## Worked problem: pressure deflection of a nanotube pellicle

**Problem.** A carbon nanotube pellicle spans a long rectangular frame of width $b$ = 110 mm. Model it as a homogeneous, isotropic, linearly elastic membrane with assumed effective values: thickness $t$ = 20 nm, Young's modulus $E$ = 10 GPa, Poisson ratio $\nu$ = 0.3 and tensile prestress $\sigma_0$ = 10 MPa.

(a) Derive the relation between a uniform pressure difference $p$ sustained across the film and the central deflection $w$.

(b) Locate the crossover between linear and cube-root response.

(c) Find $w$ at 0.02 Pa and at 2 Pa.

(d) The mask lies $g$ = 2.5 mm from the flat film. What pressure closes this gap, and what prestress raises that pressure to 2 Pa?

**Solution.**

**(a)** Take the frame as rigid and infinitely long in $y$, with the film fixed at $x=\pm b/2$. Assume zero bending stiffness, small strains and small slopes. The displacement $z(x)$ and $p$ are positive toward the mask.

In-plane equilibrium makes the stress $\sigma$ along $x$ uniform. Normal equilibrium requires $\sigma t z''=-p$, so

$$z=w\left(1-\frac{4x^2}{b^2}\right),\qquad p=\frac{8\sigma t w}{b^2}.\tag{1}$$

Measure strains from the flat, prestressed state. The condition $\varepsilon_y=0$ gives $\Delta\sigma_y=\nu\,\Delta\sigma_x$ in Hooke's law for plane stress, hence $\sigma=\sigma_0+E'\varepsilon_x$ with $E'=E/(1-\nu^2)$.

The strain $\varepsilon_x=v'+z'^2/2$, where $v$ is the displacement along $x$, is therefore uniform too. Since $v$ vanishes at both edges, averaging over the width gives

$$\varepsilon_x=\frac1b\int_{-b/2}^{b/2}\frac{z'^2}{2}\,dx=\frac{8w^2}{3b^2}.$$

Inserting the resulting stress into (1) yields

$$p=\frac{8\sigma_0tw}{b^2}+\frac{64Etw^3}{3(1-\nu^2)b^4}.\tag{2}$$

**(b)** The film enters through $\sigma_0t$ = 0.200 N/m and $E't$ = 220 N/m. The two terms of (2) are equal at

$$w_c=b\sqrt{\frac{3\sigma_0t}{8E't}}=2.03\ \text{mm},\qquad p_c=\frac{16\sigma_0tw_c}{b^2}=0.537\ \text{Pa}.$$

Both scale as $E^{-1/2}$, so a low modulus extends the linear range. With $u=w/w_c$, equation (2) becomes $u+u^3=2p/p_c$, and $\sigma=\sigma_0(1+u^2)$. The local exponent

$$n=\frac{d\ln w}{d\ln p}=\frac{1+u^2}{1+3u^2}$$

falls from 1 through 1/2 at the crossover toward 1/3. The limiting forms for $u\ll1$ and $u\gg1$ are

$$w_{\rm lin}=\frac{pb^2}{8\sigma_0t},\qquad w_{\rm cub}=b\left(\frac{3pb}{64E't}\right)^{1/3}.$$

Each exceeds $w$, because each omits a positive term of (2).

**(c)** Substituting $u=(2/\sqrt3)\sinh\theta$ turns the cubic into $\sinh3\theta=3\sqrt3\,p/p_c$. Its single real root gives

$$w=\frac{2w_c}{\sqrt3}\sinh\left[\frac13\operatorname{arsinh}\frac{3\sqrt3\,p}{p_c}\right].$$

| $p$ (Pa) | $w$ (mm) | $w_{\rm lin}$ (mm) | $w_{\rm cub}$ (mm) | $\sigma$ (MPa) | $n$ |
|---|---|---|---|---|---|
| 0.02 | 0.150 | 0.151 | 0.855 | 10.1 | 0.989 |
| 2 | 3.62 | 15.1 | 3.97 | 41.8 | 0.397 |

The prestress carries most of the lower load, and the stress added by stretching carries most of the higher one. At the higher load the largest slope, at the edges, is $4w/b$ = 0.132. That deflection exceeds $g$, so it applies to the film without the mask beneath it.

The deflection bends from the linear limit to the cube-root limit around $p_c$ = 0.537 Pa, stays below both, and reaches the gap $g$ = 2.5 mm a little above the crossover. The figure shows $w$, $w_{\rm lin}$ and $w_{\rm cub}$ against $p$ on logarithmic axes for the film without the mask, with $b$ = 110 mm, $\sigma_0t$ = 0.200 N/m and $E't$ = 220 N/m held fixed.

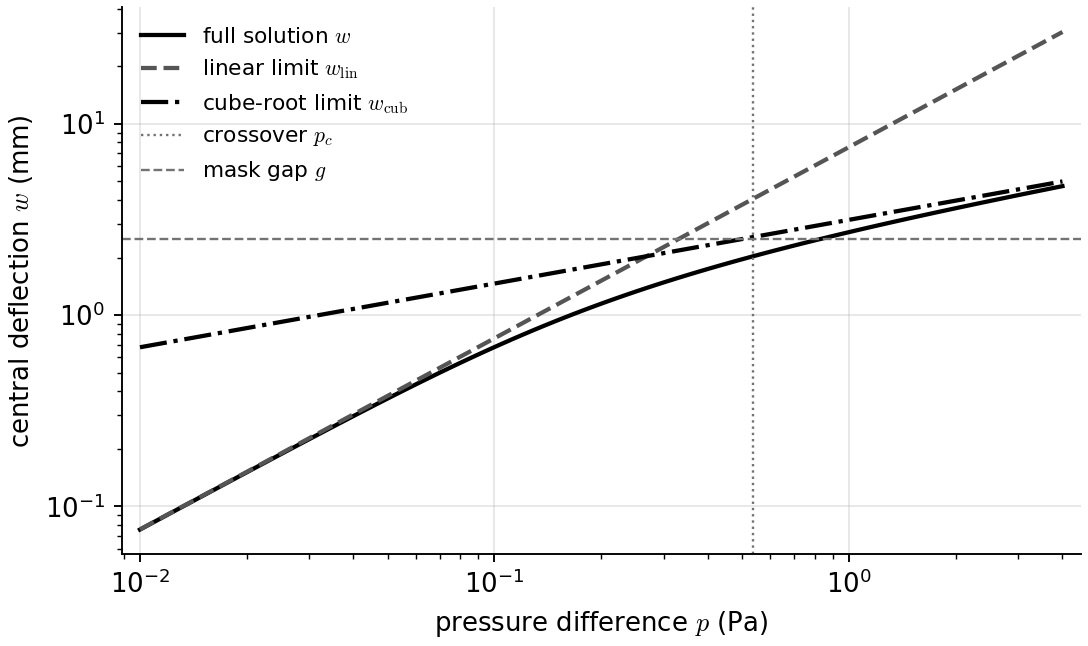

**(d)** Setting $w=g$ in (2) gives the contact pressure

$$p_g=0.331\ \text{Pa}+0.500\ \text{Pa}=0.831\ \text{Pa}.$$

Solving (2) for the prestress at $w=g$ and $p$ = 2 Pa gives

$$\sigma_0=\frac{pb^2}{8tg}-\frac{8E'g^2}{3b^2}=60.5\ \text{MPa}-15.1\ \text{MPa}=45.4\ \text{MPa}.$$

The model film thus clears the mask at this pressure if its prestress exceeds 4.54 times the value first assumed.